# An accelerated two-level detector: response to five changes

## Question and model

A two-level detector moves through the vacuum with uniform proper acceleration $a$ = 1 × 10²⁰ m/s². I want the sign and size of the change in its excitation rate, relaxation rate and stationary population when I alter one thing: the acceleration, the gap, the boundary of the field, the source of the excitation, or the degeneracy of the upper level.

For the hydrogen hyperfine transition I substitute a model, a pointlike system with states $|g\rangle$ and $|e\rangle$ and an assumed gap frequency $\omega/2\pi$ = 1.4 GHz. It couples to a real massless scalar field $\phi$ in 3+1 dimensions with an assumed dimensionless strength $\lambda$ = 0.0001. All numbers below belong to this model.

In derivations I set $\hbar=c=1$ and call the gap $E$; for numbers I restore SI units, with $E=\hbar\omega$. The interaction along the path, at proper time $\tau$, is

$$H_I(\tau)=\lambda\left(|e\rangle\langle g|\,e^{iE\tau}+|g\rangle\langle e|\,e^{-iE\tau}\right)\phi(\tau).$$

My premises are these:

- The field is in the Minkowski vacuum unless I say otherwise.
- The path is prescribed, and the accelerating force changes neither $E$ nor $\lambda$.
- Rates are taken to order $\lambda^2$, per unit proper time, for observation times long compared with $1/\omega$ and $c/a$.
- The populations obey rate equations, with rates small compared with $\omega$ and $a/c$.

## The result I start from

In inertial coordinates $(t,X,Y,Z)$ the path is $t=a^{-1}\sinh a\tau$, $X=a^{-1}\cosh a\tau$, with $Y$ and $Z$ fixed. Two points on it, separated by proper time $s$, have

$$\Delta t^2-\Delta X^2=\frac{4}{a^2}\sinh^2\frac{as}{2}.$$

The vacuum Wightman function is $-1/\{4\pi^2[(\Delta t-i0)^2-|\Delta\mathbf r|^2]\}$. Since $\Delta t$ has the sign of $s$, on the path it becomes

$$W(s)=-\frac{a^2}{16\pi^2\sinh^2(as/2-i0)}.$$

Perturbation theory gives the excitation rate $\Gamma_\uparrow=\lambda^2\mathcal F(E)$ and the decay rate $\Gamma_\downarrow=\lambda^2\mathcal F(-E)$, where

$$\mathcal F(E)=\int_{-\infty}^{\infty}ds\,e^{-iEs}\,W(s).$$

The poles of $W$ lie at integer multiples of $2\pi i/a$, and the $i0$ lifts the one at the origin above the real axis. Because $W$ decays exponentially at large $|\mathrm{Re}\,s|$, I can lower the contour to $s=(2v-i\pi)/a$ with $v$ real. There $\sinh^2(as/2)=-\cosh^2v$. With $k=2E/a$,

$$\mathcal F(E)=\frac{a\,e^{-\pi E/a}}{8\pi^2}\int_{-\infty}^{\infty}\frac{\cos kv}{\cosh^2v}\,dv .$$

The Fourier integral equals $\pi k/\sinh(\pi k/2)$, so

$$\mathcal F(E)=\frac{E}{2\pi}\,\frac{1}{e^{2\pi E/a}-1}.$$

This holds for either sign of $E$. In SI units I define

$$x=\frac{2\pi c\,\omega}{a},\qquad n=\frac{1}{e^x-1},\qquad \Gamma_0=\frac{\lambda^2\omega}{2\pi},$$

and the two rates are

$$\Gamma_\uparrow=\Gamma_0\,n,\qquad \Gamma_\downarrow=\Gamma_0\,(n+1).$$

Their ratio is $e^{-x}=e^{-\hbar\omega/k_BT}$, which is detailed balance at the temperature

$$T=\frac{\hbar a}{2\pi c\,k_B}.$$

The upper population obeys $dp/d\tau=\Gamma_\uparrow(1-p)-\Gamma_\downarrow p$. Its stationary value and the rate of approach to it are

$$p=\frac{1}{e^x+1},\qquad \Gamma=\Gamma_\uparrow+\Gamma_\downarrow=\Gamma_0\coth\frac x2 .$$

**Baseline.** I get $T$ = 0.406 K, $x$ = 0.166, $n$ = 5.55 and $p$ = 0.459. The rates are $\Gamma_0$ = 14 s⁻¹, $\Gamma_\uparrow$ = 77.7 s⁻¹ and $\Gamma_\downarrow$ = 91.7 s⁻¹. The ratios $\Gamma/\omega$ = 1.9 × 10⁻⁸ and $\Gamma c/a$ = 5.1 × 10⁻¹⁰ satisfy the premise on the rates. Since $x<1$, I make my first estimates with the small-$x$ expansions

$$n\simeq\frac1x-\frac12,\qquad p\simeq\frac12-\frac x4 .$$

## Change 1: the acceleration

**Reasoning.** The acceleration enters through $n$ and leaves $\Gamma_0$ alone. Raising it therefore adds the same amount to both rates, and their difference stays $\Gamma_0$. The logarithmic sensitivity of the excitation rate is

$$S=\frac{\partial\ln\Gamma_\uparrow}{\partial\ln a}=\frac{x}{1-e^{-x}}.$$

It exceeds 1 because $1-e^{-x}<x$ for positive $x$; at the baseline $S$ = 1.09. Doubling $a$ must then more than double $\Gamma_\uparrow$. The expansion of $n$ predicts a factor $2+x/2$ = 2.083, and a factor $2-x/2$ = 1.917 for $\Gamma_\downarrow$. The population should move halfway towards 1/2.

**Calculation.** Doubling $a$ replaces $x$ by $x/2$. I mark changed quantities with a prime and factor $e^x-1$ as a difference of squares:

$$\frac{\Gamma_\uparrow'}{\Gamma_\uparrow}=1+e^{x/2},\qquad \frac{\Gamma_\downarrow'}{\Gamma_\downarrow}=1+e^{-x/2}.$$

These factors are 2.086 and 1.920. The population rises from 0.459 to 0.479.

**The opposite direction.** Now I divide $a$ by $r$ = 100, which makes $rx$ = 16.6. The occupation goes from about $1/x$ to about $e^{-rx}$. I therefore expect $\Gamma_\uparrow$ to be multiplied by roughly $xe^{-rx}$ = 1.1 × 10⁻⁸, far below the factor $1/r$ that proportionality to $a$ would give. The decay rate should fall almost to $\Gamma_0$. The full formula gives

$$\frac{\Gamma_\uparrow'}{\Gamma_\uparrow}=\frac{e^x-1}{e^{rx}-1},$$

which is 1.1 × 10⁻⁸. The decay rate becomes 14.0 s⁻¹ and the population 6.4 × 10⁻⁸.

## Change 2: the gap

**Reasoning.** I double $\omega$ at fixed $a$ and $\lambda$, so $T$ stays the same. Two effects compete: $\Gamma_0$ doubles and $n$ falls. Since $n$ depends on $\omega/a$,

$$\frac{\partial\ln\Gamma_\uparrow}{\partial\ln\omega}=1-S<0,$$

so the fall of $n$ wins. The net effect should be small, because the gap cancels from the leading term of

$$\Gamma_{\uparrow,\downarrow}\simeq\frac{\lambda^2a}{4\pi^2c}\left(1\mp\frac x2\right).$$

I predict a factor $1-x/2$ = 0.917 for excitation and $1+x/2$ = 1.08 for decay. The first-order changes cancel in the sum, so $\Gamma$ should change at order $x^2$.

**Calculation.** Replacing $x$ by $2x$ and $\Gamma_0$ by $2\Gamma_0$ gives

$$\frac{\Gamma_\uparrow'}{\Gamma_\uparrow}=\frac{2}{1+e^{x}},\qquad \frac{\Gamma_\downarrow'}{\Gamma_\downarrow}=\frac{2}{1+e^{-x}},\qquad \frac{\Gamma'}{\Gamma}=1+\tanh^2\frac x2 .$$

The three factors are 0.917, 1.08 and 1.007. The population falls to 0.418. Doubling the gap has the same effect on $p$ as halving the acceleration, but it leaves both rates twice as large as that change would.

## Change 3: a reflecting plane

I add a plane $Z=0$ on which $\phi$ vanishes, and take the field in the vacuum of the half-space. The detector accelerates parallel to the plane at distance $d$. The method of images gives

$$W_d(s)=W(s)+\frac{a^2}{16\pi^2\left[\sinh^2(as/2-i0)-a^2d^2\right]}.$$

**Reasoning.** The two terms cancel at $d=0$, so close to the plane both rates must drop. On the lowered contour the denominators are $\cosh^2v$ and $\cosh^2v+a^2d^2$, and the cancellation is lifted at relative order $a^2d^2$. The relevant length is thus $c^2/a$ = 0.899 mm. At $d$ = 0.1 mm I expect the rates to be multiplied by a factor of order $(ad/c^2)^2$ = 0.012.

Both denominators are even in $v$, so the integral over $v$ is even in $E$. The asymmetry between excitation and decay then comes from the prefactor $e^{-\pi E/a}$, as it did without the plane. I predict no change in $p$.

**Calculation.** I put $\sinh\beta=ad$. The new poles lie at $s=\pm2\beta/a$, displaced by integer multiples of $2\pi i/a$. The $i0$ lifts the pair on the real axis upwards, so the same contour shift is allowed. The image term needs the integral

$$\int_{-\infty}^{\infty}\frac{\cos kv\,dv}{\cosh^2v+\sinh^2\beta}=\frac{2\pi\sin k\beta}{\sinh2\beta\,\sinh(\pi k/2)}.$$

Dividing it by the integral of the direct term, I find that the plane multiplies $\mathcal F(E)$ by

$$G_{\rm acc}=1-\frac{2\sin k\beta}{k\sinh2\beta}=1-\frac{\sin\left[(2E/a)\,\mathrm{arsinh}(ad)\right]}{2Ed\sqrt{1+a^2d^2}}.$$

In SI units $k=2\omega c/a$ and $\sinh\beta=ad/c^2$. The factor is even in $E$, so both rates change alike and $p$ keeps its value. The plane lowers the rates whenever $0<k\beta<\pi$, which covers the three distances I use.

For small $d$ the expansions $\sin k\beta/k\beta\simeq1-k^2\beta^2/6$ and $2\beta/\sinh2\beta\simeq1-2\beta^2/3$ give

$$G_{\rm acc}\simeq\frac23\,d^2\left(\frac{a^2}{c^4}+\frac{\omega^2}{c^2}\right).$$

At $d$ = 0.1 mm this is 0.00826, and the full expression is 0.00818, of the predicted order. At 1 mm the factor has recovered to 0.424, and at 10 mm to 0.975.

The rate equation here needs one more premise: the proper delay $2\beta c/a$ of the reflected signal must be short compared with the observation and relaxation times. At the largest distance its product with the baseline $\Gamma$ is 3.2 × 10⁻⁹.

## Change 4: a thermal bath in place of the acceleration

Now I hold the detector at rest and put the field in a thermal state at the same $T$.

**Reasoning.** A detector at rest exchanges quanta with modes of wavenumber $q=E$, and their Bose occupation is the same $n$ as above. Detailed balance then gives the same $p$, with or without the plane.

The rates near the plane should differ. The resonant modes vary over the length $c/\omega$ = 34.1 mm, whereas the accelerated detector recovered over the shorter length $c^2/a$. Both suppression factors are quadratic in $d$. Close to the plane I therefore expect the resting detector to be slower by about $(a/c\omega)^2$ = 1440.

**Calculation.** Without the plane, the golden rule gives

$$\Gamma_\uparrow=2\pi\lambda^2\int\frac{d^3q}{(2\pi)^3\,2q}\,n\,\delta(q-E)=\frac{\lambda^2E}{2\pi}\,n,$$

and $\Gamma_\downarrow$ follows with $n+1$ in place of $n$. In free space the replacement changes neither rate.

With the plane, the modes are standing waves. Their intensity at the detector, relative to free space, is $2\sin^2(Ed\cos\theta)$, where $\theta$ is the angle between the wave vector and the normal. Averaging over directions multiplies both rates by

$$G_{\rm bath}=1-\frac{\sin(2\omega d/c)}{2\omega d/c}\simeq\frac23\,\frac{\omega^2d^2}{c^2},$$

where the last form holds for $\omega d/c\ll1$. Hence

$$\lim_{d\to0}\frac{G_{\rm acc}}{G_{\rm bath}}=1+\left(\frac{a}{c\,\omega}\right)^2=1+\frac{4\pi^2}{x^2},$$

which is 1440. At finite distance I obtain:

| $d$ (mm) | $G_{\rm acc}$ | $G_{\rm bath}$ | $G_{\rm acc}/G_{\rm bath}$ |
|---|---|---|---|
| 0.1 | 0.00818 | 5.74 × 10⁻⁶ | 1420 |
| 1 | 0.424 | 5.74 × 10⁻⁴ | 739 |
| 10 | 0.975 | 0.0564 | 17.3 |

At each of these distances the accelerated detector relaxes faster than the resting one, towards the same population.

The comparison of $G_{\rm acc}$ with $G_{\rm bath}$ extends to other distances in the plot, where I hold $a$ = 1 × 10²⁰ m/s² and $\omega/2\pi$ = 1.4 GHz fixed and keep the bath at $T$ = 0.406 K. Close to the plane both factors grow as $d^2$, with a ratio of about 1440. The accelerated detector approaches its free-space rates beyond $c^2/a$ = 0.899 mm, whereas the resting one reaches them only beyond $c/\omega$ = 34.1 mm, after which $G_{\rm bath}$ oscillates about 1.

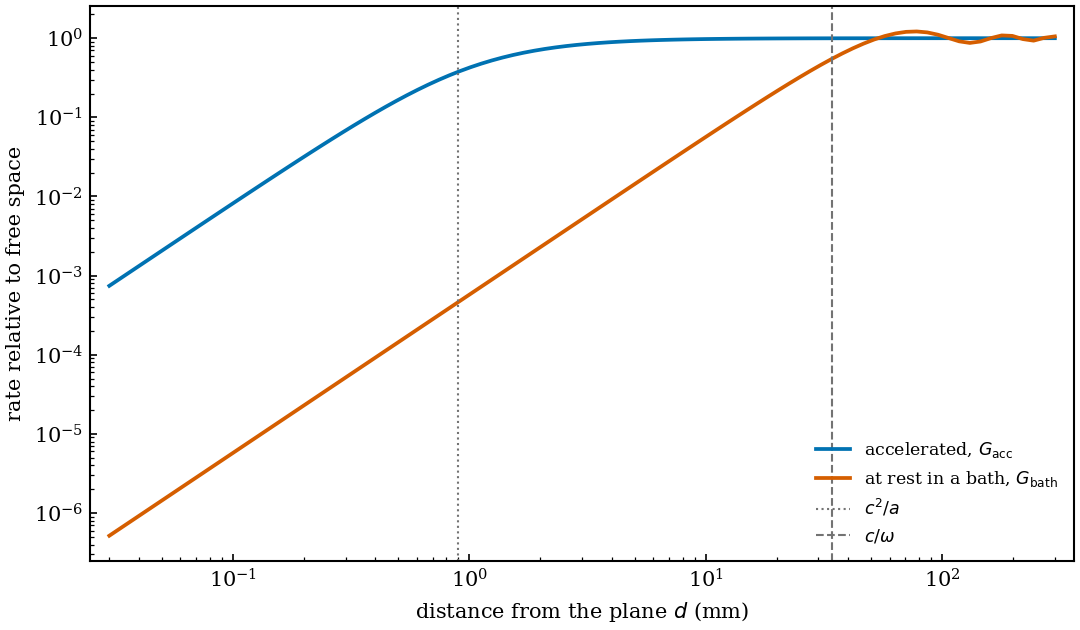

## Change 5: a triplet as the upper level

Two coupled spins 1/2 form a singlet and a triplet. I return to the accelerated detector in free space and take the triplet as the upper level. I assume that each of its three sublevels couples to the singlet through its own independent copy of the field, with the same $\lambda$.

**Reasoning.** There are now three ways up, while each sublevel still has one way down. At small $x$ the four states are almost equally populated, so the total upper population should rise from just under 1/2 to just under 3/4. The relaxation rate counts four rates of similar size in place of two, and should nearly double.

**Calculation.** The total upper population obeys $dp/d\tau=3\Gamma_\uparrow(1-p)-\Gamma_\downarrow p$, so

$$p'=\frac{3}{e^x+3},\qquad \frac{\Gamma'}{\Gamma}=\frac{4n+1}{2n+1}.$$

The values are 0.718 and 1.92. The population of each sublevel relative to the singlet remains $e^{-x}$, so the temperature is unchanged.

## The changes side by side

The rate columns give factors relative to the baseline, whose population is 0.459.

| Change | Total excitation rate | Relaxation rate | Upper population |
|---|---|---|---|
| Acceleration doubled | 2.09 | 2.00 | 0.479 |
| Acceleration divided by 100 | 1.15 × 10⁻⁸ | 0.0827 | 6.37 × 10⁻⁸ |
| Gap doubled | 0.917 | 1.01 | 0.418 |
| Plane at 0.1 mm | 0.00818 | 0.00818 | 0.459 |
| At rest in a bath, free space | 1 | 1 | 0.459 |
| At rest in a bath, plane at 0.1 mm | 5.74 × 10⁻⁶ | 5.74 × 10⁻⁶ | 0.459 |
| Triplet upper level | 3 | 1.92 | 0.718 |

In every row the stationary population is fixed by $\hbar\omega/k_BT$ and the degeneracy, so it cannot distinguish uniform acceleration from a bath at $T=\hbar a/2\pi ck_B$. The relaxation rate next to the plane does distinguish them: at $d$ = 0.1 mm the two cases differ by a factor of 1420.